Swing phase and spacing of overlay sensitivity nulls

Two gratings of equal period, one above the other and separated by a transparent spacer, send light into the same first diffraction orders. The intensity difference between the orders +1 and −1 measures the lateral shift between the gratings. Its sensitivity swings with wavelength and passes through zero. This page derives the phase behind the swing and the distance between neighbouring zeros.

1. Premises and conventions

• λ is the vacuum wavelength and P the period of both gratings; q = 2π/P. The time factor is exp(−iωt).
• The x axis runs across the grating lines and z points upwards. The electric field is parallel to the lines, so one scalar field describes the light.
• The spacer has real index n and thickness h, measured between the facing reference planes of the two gratings.
• Light arrives at normal incidence from a transparent cover of index n_c above the top grating. The first orders are detected in this cover.
• The first order propagates in both media: λ < nP and λ < n_c P.
• Each grating profile is mirror symmetric about the centre of a line. The bottom grating is centred at x = 0 and the top one at x = δ, so δ is the overlay shift, top minus bottom.
• Two paths are kept for each first order. Path T is diffracted in reflection at the top grating. Path B crosses the top grating undiffracted, is diffracted once in reflection at the bottom grating, and crosses the top grating again without a change of order.

2. Phase gained in the spacer

A plane wave exp[i(k_x x + k_z z)] in the spacer obeys the wave equation if

k_x² + k_z² = (2πn/λ)².

On the way down, path B has k_x = 0. The magnitude of its vertical wave number is 2πn/λ, and the phase gained over the thickness h is 2πnh/λ.

Diffraction at the bottom grating into order m = ±1 sets k_x = mq. On the way up, therefore,

k_z = √[(2πn/λ)² − (2π/P)²] = (2π/λ) S, with S = √(n² − λ²/P²).

The phase gained on the way up, at fixed x, is 2πhS/λ. The sum is the swing phase

β = (2πh/λ) [n + √(n² − λ²/P²)] = (2πh/λ)(n + S).

The same result follows from rays. The diffracted ray makes an angle θ with the normal, where n sin θ = λ/P. Its slanted optical path is nh/cos θ, but it arrives displaced sideways by h tan θ. The lateral phase factor exp(imqx) already accounts for the optical path n sin θ · h tan θ. What remains is

nh/cos θ − nh sin²θ/cos θ = nh cos θ = hS.

3. How the overlay shift enters

Under normal incidence, moving the top grating by δ replaces x by x − δ in its response. The diffracted wave exp(imqx) becomes exp(imqx) exp(−imqδ). Path T therefore has the amplitude a exp(−imqδ), where a is a complex coefficient.

Path B crosses the top grating twice without a change of order. The downward crossing starts and ends with a laterally uniform wave, so the shift leaves no phase. For the upward crossing, write the arriving wave as

exp(imqx) = exp(imqδ) exp[imq(x − δ)].

The displaced grating transmits exp[imq(x − δ)] into the same order with an unchanged coefficient. The prefactor exp(imqδ) then restores exp(imqx), and the shift cancels. Path B has the amplitude b exp(iβ), where b contains the two transmission coefficients and the diffraction coefficient of the bottom grating.

Mirror symmetry makes a and b the same for m = +1 and m = −1. With the common factor exp(imqx) removed, the field in order m is

E_m = a exp(−imqδ) + b exp(iβ).

Let φ₀ = arg b − arg a and Φ = β + φ₀. The intensity, up to a factor common to both orders, is

I_m = |a|² + |b|² + 2|a||b| cos(Φ + mqδ).

Subtracting the two orders and using cos(Φ + qδ) − cos(Φ − qδ) = −2 sin Φ sin(qδ) gives

D = I₊₁ − I₋₁ = −4|a||b| sin Φ sin(qδ).

The overlay sensitivity at δ = 0 is the slope

K = dD/dδ = −(8π/P)|a||b| sin Φ.

For nonzero a and b, K vanishes when

Φ = mπ, with m now an integer that numbers the nulls.

At such a wavelength D vanishes for every δ, because sin Φ multiplies the whole signal. A deliberate offset between the gratings does not restore the signal there.

4. Spacing of the nulls

Take φ₀ as independent of wavelength over the interval considered. Neighbouring nulls then differ by π in β.

It is convenient to use u = 1/λ, which turns the swing phase into

β = 2πh [nu + √((nu)² − 1/P²)].

First let n depend on wavelength. Since u d/du = −λ d/dλ,

d(nu)/du = n − λ dn/dλ = n_g,

where n_g is the group index. The square root equals Su, so the chain rule gives

d(Su)/du = (nu) n_g/(Su) = n n_g/S.

Hence

dβ/du = 2πh n_g (1 + n/S).

From du = −dλ/λ² it follows that

|dβ/dλ| = (2πh/λ²) n_g (1 + n/S), for n_g > 0.

To first order in the spacing, a phase step of π corresponds to

Δλ ≈ π/|dβ/dλ| = λ²/[2h n_g (1 + n/S)].

Slow dispersion means |λ dn/dλ| ≪ n, so that n_g ≈ n. The spacing becomes

Δλ ≈ λ² / {2h [n + n²/√(n² − λ²/P²)]}.

Replacing n_g by n changes the local estimate by the factor n_g/n.

The approximation sign has a second origin, the finite distance between nulls. For smooth n and n_g > 0, β falls steadily as λ rises. By the mean value theorem, there is a wavelength λ* between two neighbouring nulls at which π/|dβ/dλ| equals their distance. Using a chosen wavelength λ in place of λ* makes the result a local estimate.

5. Null positions for constant index

For constant n the null condition can be solved in closed form. Put μ = m − φ₀/π, so that β = μπ at a null, and define w = μ/(2h). Then

nu + √(n²u² − 1/P²) = w.

Move nu to the right and square:

n²u² − 1/P² = w² − 2wnu + n²u².

The quadratic terms cancel, leaving u = (w² + 1/P²)/(2nw). Inserting w and inverting gives

λ_m = 4nhμ/(μ² + 4h²/P²).

Squaring is reversible if w − nu > 0. Substituting u turns this into w > 1/P, or μ > 2h/P. This condition selects nulls with a propagating first order in the spacer. Detection in the cover also requires λ_m < n_c P.

6. Numerical illustration

Consider a model silicon nitride spacer with h = 300 nm, grating period P = 500 nm and wavelength λ = 633 nm. The spacer index is assumed to be n = 2.0, without dispersion, and φ₀ = 0 is assumed. The numbers below are results of this model.

The ratio λ/P = 1.27 exceeds 1, so the first order would be evanescent in air. A cover of assumed index n_c = 1.5 carries it at 57.6 degrees from the normal. The cover index does not enter β, because both paths share the cover.

Step 1. The root is S = 1.548.

Step 2. The swing phase is β = 10.57 rad, or 3.363 π. It lies between 3π and 4π, so the wavelength lies between the nulls m = 3 and m = 4. The factor |sin β| is 0.909.

Step 3. The local spacing is

Δλ ≈ λ²/[2h(n + n²/S)] = 146 nm.

Step 4. The closed formula places the two surrounding nulls at

λ₃ = 689.7 nm and λ₄ = 550.5 nm.

Both satisfy λ_m < n_c P = 750 nm. Their distance is 139 nm, and the local estimate is larger by 4.7 percent. The local formula gives the actual distance when evaluated at λ* = 616 nm, which lies between the two nulls as the mean value theorem requires.

Step 4 places the nulls at the zeros of −sin β, the factor that carries the swing of K for φ₀ = 0; it is plotted here against wavelength for h = 300 nm, P = 500 nm and constant n = 2.0. The factor is positive between λ₄ and λ₃ and changes sign at both nulls.

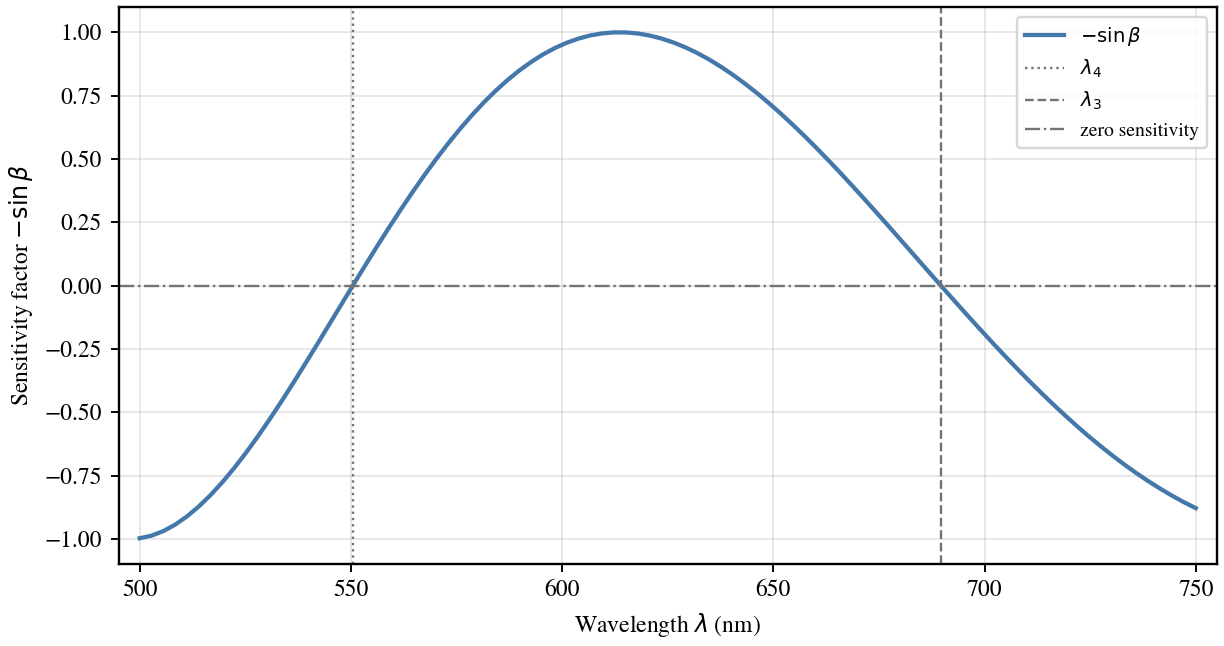

For this model stack, the two overlay sensitivity nulls on either side of 633 nm are therefore 139 nm apart; the local estimate at 633 nm is 146 nm.